Power of a resonant clock: margin comments

Result. A clock node of capacitance C carries a sinusoid of frequency f and peak-to-peak swing V. An inductor tunes it, and all series losses together give the quality factor Q. The tank dissipates

P = π f C V² / (4Q),

which is π/(4Q) times the power f C V² of full-swing square-wave charging. Driver overhead is extra.

1. What the symbols mean

The clock swings between 0 and V, so the node voltage is V/2 + v(t), with

v(t) = (V/2) cos ωt, ω = 2πf.

The amplitude is V/2, not V. The mean V/2 comes from an ideal bias node to which the inductor returns. L is the inductance, R the sum of the series resistances, and Q = ωL/R is taken at the clock frequency. Angle brackets ⟨ ⟩ denote an average over one clock period.

2. Where the square-wave figure comes from

Let a switch charge C from 0 to V out of a supply at V, and let a second switch discharge it fully to ground. The supply delivers the charge CV at the voltage V, hence the energy CV². Half of it, CV²/2, is stored at the end of charging and the other half has become heat. Discharge turns the stored half into heat too. Each cycle therefore costs CV², and the power is f C V².

3. Why the constant V/2 drops out of the energy account

The capacitor's full energy is

½C(V/2 + v)² = CV²/8 + ½CVv + ½Cv².

The first term is constant. The middle term changes at the rate (V/2)C dv/dt, which is the power that a constant voltage V/2 delivers to the capacitor current C dv/dt. Its average over a period is zero. What remains is ½Cv², whose peak is ½C(V/2)² = CV²/8. This is a quarter of the energy ½CV² of a capacitor charged to V.

FIRST DERIVATION: heat in the inductor branch

4. The circuit

The driver feeds the clock node directly. From that node C goes to ground, and a branch of L and R in series goes to the bias node. Let i be the current from the clock node into this branch. It obeys

L di/dt + R i = v.

5. The branch current

Write D = R² + ω²L². The periodic solution is

i = (V/2)(R cos ωt + ωL sin ωt)/D.

To check it, insert it on the left. The sine terms −ωLR and +RωL cancel, and the cosine terms ω²L² + R² add up to D, which leaves (V/2) cos ωt.

6. What "tuned" means here

The driver supplies the branch current and the capacitor current together:

i_d = i + C dv/dt = (V/2)(R/D) cos ωt + (V/2)(ωL/D − ωC) sin ωt.

The sine part is in quadrature with v and carries no average power. Tuning removes it, which requires

C = L/D, or equivalently ω²LC = Q²/(1 + Q²).

The second form follows on dividing ω²L² by R² + ω²L² and inserting Q = ωL/R.

7. The heat

Since ⟨cos²⟩ = ⟨sin²⟩ = ½ and ⟨sin cos⟩ = 0,

⟨i²⟩ = (V²/4)(R² + ω²L²)/(2D²) = V²/(8D).

The heat is P = R⟨i²⟩ = RV²/(8D). Tuning gives 1/D = C/L, and the definition of Q gives R/L = ω/Q. Hence

P = (R/L) C V²/8 = ω C V²/(8Q) = π f C V²/(4Q).

No power of 1/Q has been dropped on the way.

8. If L is chosen from ω²LC = 1 instead

With the driver still at the clock node, D = ω²L²(1 + 1/Q²) and 1/(ωL) = ωC. The heat becomes

P = [π f C V²/(4Q)] · Q²/(1 + Q²),

and the driver has to carry a quadrature current as well. The stated result thus belongs to the tuning of comment 6.

SECOND DERIVATION: decay rate of the tank

9. The circuit

Now the driver is a voltage e(t) in series with R, L and C, in one loop closed through the bias node. The same current i = C dv/dt flows everywhere, and

L di/dt + R i + v = e.

10. A quantity that decays without ripple

The stored energy ½Cv² + ½Li² of a free tank falls at the rate Ri², which vanishes twice in each oscillation. It is therefore no pure exponential. Add a cross term:

W = ½Cv² + ½Li² + ½RC v i.

Differentiate, then replace C dv/dt by i and L di/dt by e − Ri − v:

dW/dt = vi + i(e − Ri − v) + ½Ri² + (RC/2L) v(e − Ri − v).

The terms vi cancel. Collecting the rest gives

dW/dt = −[½Ri² + (RC/2L)v² + (R²C/2L)vi] + e[i + (RC/2L)v].

The first bracket is (R/L)W, so

dW/dt = −(R/L) W + e [i + (RC/2L) v].

With e = 0 this yields W(t) = W(0) exp(−Rt/L). The decay rate is R/L = ω/Q.

11. Holding the swing steady

In the periodic state W returns to its value after each period, so ⟨dW/dt⟩ = 0 and

⟨e i⟩ = (R/L)⟨W⟩ − (RC/2L)⟨e v⟩.

The left side is the power that the driver delivers. Tune the loop by ω²LC = 1. For the sinusoid v, L di/dt = LC d²v/dt² = −ω²LC v = −v, so the loop equation reduces to e = Ri. Since i is proportional to sin ωt and v to cos ωt, both ⟨ev⟩ and ⟨vi⟩ vanish.

12. The stored energy and the result

The current is i = −ωC(V/2) sin ωt. With ω²LC = 1,

½Cv² + ½Li² = (CV²/8)(cos² ωt + sin² ωt) = CV²/8.

Hence ⟨W⟩ = CV²/8, and

P = ⟨e i⟩ = (ω/Q)(CV²/8) = π f C V²/(4Q).

The power is decay rate times stored energy.

13. Why the loss per cycle is not 1 − exp(−2π/Q)

A tank left alone for one clock period loses the fraction 1 − exp(−2π/Q) of W. A tank held at full swing loses 2π/Q of CV²/8 in the same time, because its energy does not sag while it is being drained. For the Q = 10 of comment 15 the two fractions are 0.467 and 0.628. The result needs the second one.

WHAT EACH ROUTE ASSUMES

14. Premises side by side

Both routes take L, R and C as constant, the clock voltage as a pure sinusoid in its periodic state, and the bias node as an ideal source of V/2. Neither takes Q to be large.

The first route assumes a driver at the clock node, all resistance in the inductor branch, and a driver current in phase with v. It obtains the power as heat in R.

The second route assumes a driver in series with the tank and ω²LC = 1. Because there is a single current, R may sit anywhere in the loop. It obtains the power as what the driver must supply against the decay.

The two tuning conditions differ by the factor Q²/(1 + Q²) in ω²LC. Each makes its own driver see a pure resistance, and under each the same formula holds.

A MODEL CLOCK WITH PACKAGE INDUCTORS

15. Adding up the losses

Take f = 1 GHz and V = 1 V, with an assumed clock load of C = 100 pF. Let R consist of the inductors' resistance R₁ and the resistance R₂ of the wiring in series with them. Then R/(ωL) = R₁/(ωL) + R₂/(ωL), or

1/Q = 1/Q₁ + 1/Q₂.

With assumed values Q₁ = 30 and Q₂ = 15, the total is Q = 10. Inserting Q₁ alone would understate the heat by the factor Q/Q₁ = 0.333.

16. The inductors

The driver sits at the clock node, so comment 6 sets the inductance:

L = Q²/[(1 + Q²) ω²C] = 0.251 nH.

The series resistance is R = ωL/Q = 0.158 Ω. Let the model use four equal branches in parallel, without magnetic coupling. Each then needs the inductance 4L = 1.00 nH and the resistance 4R = 0.630 Ω.

17. The tank's power

Square-wave charging takes f C V² = 100 mW. The tank takes π f C V²/(4Q) = 7.85 mW, a fraction 0.0785 of it. These are values of the model.

18. Driver overhead, first part: the output stage

The tuned driver current is i_d = I cos ωt with I = VR/(2D). Its power into the tank is ½(V/2)I = VI/4, which equals P. Let an ideal push-pull stage supply it: the upper device draws the positive half-wave from the supply V, and the lower device passes the negative half-wave to ground. The average of the positive half-wave over a full period is I/π, so the supply delivers

P_s = VI/π = (4/π) P = f C V²/Q.

The bias node delivers no net energy, because its current averages to zero. The difference (4/π − 1)P is heat in the two devices. Counted at the supply, the advantage of the resonant clock is therefore the factor Q, where the tank alone would suggest 4Q/π. In the model P_s = 10 mW.

19. Driver overhead, second part: the pre-drive

Operating the output devices costs a further power P_g. The resonant clock then draws the fraction

1/Q + P_g/(f C V²)

of the square-wave figure, if no pre-drive is charged to the latter. An assumed P_g = 10 mW gives a total of 20 mW and a fraction of 0.200. The resonant clock draws less than f C V² as long as

Q > 1/[1 − P_g/(f C V²)], for P_g < f C V².

Here that bound is 1.11. With P_g held fixed, raising Q lowers the first term of the fraction and leaves the second unchanged: as Q grows without limit, the fraction tends to P_g/(f C V²) = 0.100.

Power as a fraction of f C V² is plotted against Q for the tank alone, for the supply of the output stage, and for that supply with the pre-drive added, with P_g = 10 mW and f C V² = 100 mW held fixed. The first two curves fall as 1/Q, whereas the total crosses the square-wave figure at Q = 1.11 and then levels off towards the pre-drive's share.

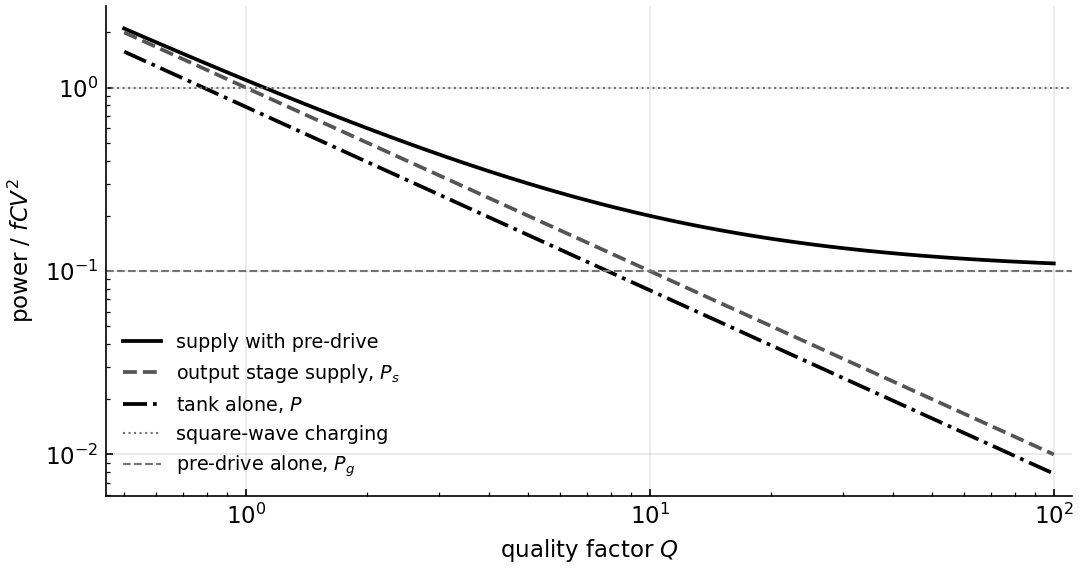

